# How a count and a spread set the error of an early failure time

Forty simulated capacitors are held at constant voltage until 1000 s, when 22 have broken down and 18 still work. The parameters behind the simulation are illustrative, not measurements on a real device. The record contains two kinds of information: how many units failed, and how their failure times are spread. Together they determine how well we know the time $t_p$ by which a fraction $p$ of a large population has failed.

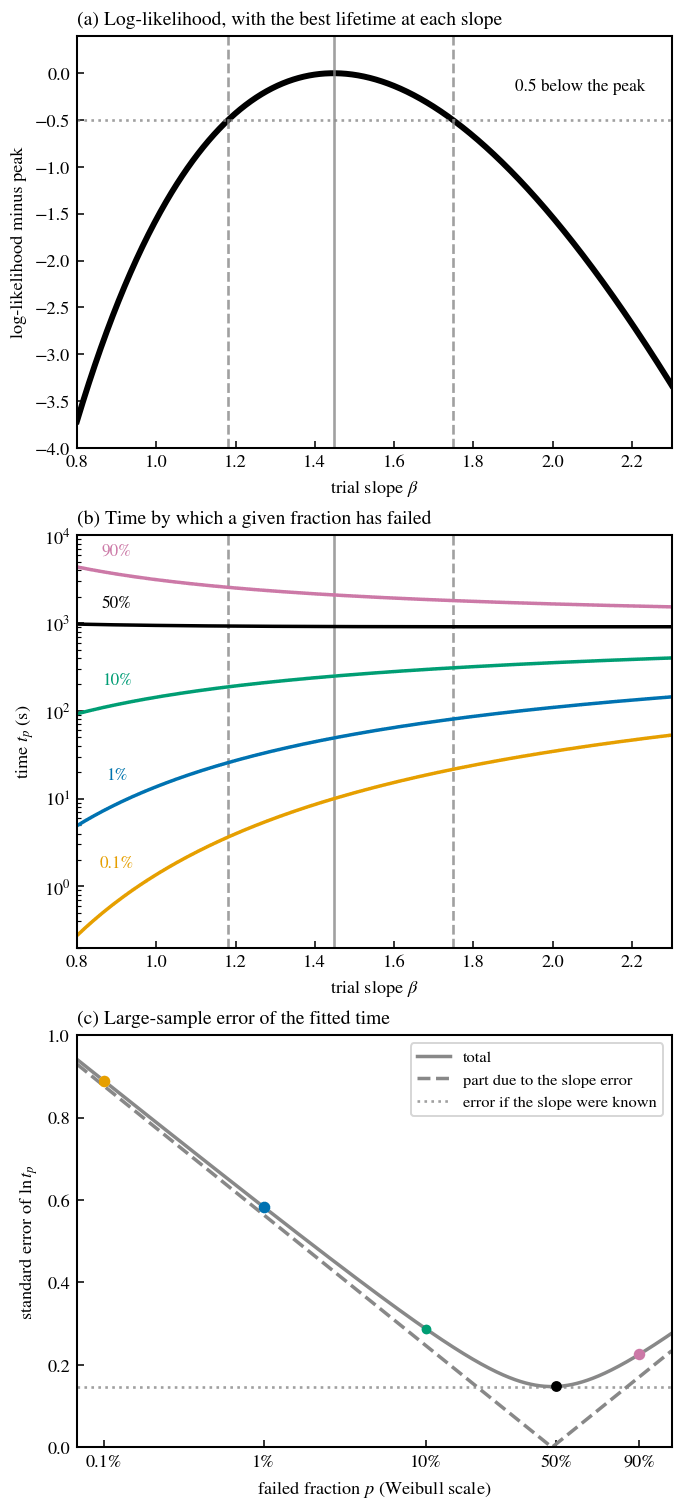

## The count makes a hinge

Assume that each unit accumulates risk as $H(t)=(t/\eta)^\beta$ and survives to time $t$ with probability $e^{-H}$. This is the Weibull law, with lifetime $\eta$ and slope $\beta$. A small $\beta$ scatters failures over many decades of time, while a large one bunches them together. Panel (a) shows how well each trial slope accounts for the record, once the best $\eta$ has been chosen for it.

That choice of $\eta$ obeys a simple rule: the risk accumulated by all forty units must add up to the number of failures, 22. If a steeper slope raises $H$ at long times, it must therefore lower $H$ at short times. Somewhere between, the old and new curves cross, and there the predicted failed fraction does not change.

For small changes of slope, the crossing lies at the geometric mean of all times on test, each weighted by its accumulated risk. Here that is about 875 s, late in the test, because the survivors carry much of the weight. To find the failed fraction at this hinge, look for the tip of the dashed V in panel (c). One curve in panel (b) belongs to almost the same fraction, and it runs nearly level.

## The spread turns the line

Taking logarithms of the Weibull law gives

$$\ln t_p=\ln\eta+\frac{k}{\beta},\qquad k=\ln[-\ln(1-p)].$$

The horizontal axis of panel (c) is linear in $k$. A small slope error $\delta\beta$ turns the fitted line about the hinge, at $k_0$, and shifts $\ln t_p$ by

$$|\delta\ln t_p|=\frac{|k-k_0|}{\beta^2}\,\delta\beta .$$

This is why the dashed line is a V: the error grows in proportion to the distance from the hinge. It is also why the curves in panel (b) fan out towards small slopes, with those for rare early failures bending most.

The dotted floor in panel (c) comes from the count. Twenty-two failures fix the accumulated risk to a relative error of about $1/\sqrt{22}=0.21$. Since $H$ varies as $t^\beta$, the error in $\ln t$ is smaller by the factor $\beta=1.45$, which gives 0.15. At the hinge this is the whole error. Elsewhere the two parts add in quadrature, which rounds the V into the solid curve.

## From likelihood to seconds

The width of the peak in panel (a) and the height of the V in panel (c) can now be compared. For a parabolic peak, a drop of 0.5 in log-likelihood marks one standard error on either side. The vertical dashed lines carry these two limits down into panel (b).

Follow the orange curve from one dashed line to the other. The time rises by a factor of about six, so half the logarithmic range is $\tfrac12\ln 6\approx0.90$. Now read the dashed V above 0.1% in panel (c): the two agree to within reading accuracy. One number came from walking a finite distance down both sides of the likelihood peak, the other from the curvature at its top.

The walk also shows something that a single standard error cannot. Starting from the solid vertical line, the upper slope limit is slightly farther away than the lower one. On the orange curve the order is reversed: the time falls by nearly a factor of three towards the lower limit, but rises by only a little over two towards the upper. The reason is the $1/\beta$ in $\ln t_p$, which makes a given change of slope count for more when the slope is small.

The first recorded breakdown came at 59 s. At the best slope, the orange and blue curves both lie below that time, so these predictions, and their errors, rely on the Weibull law continuing to hold where this test saw no failures.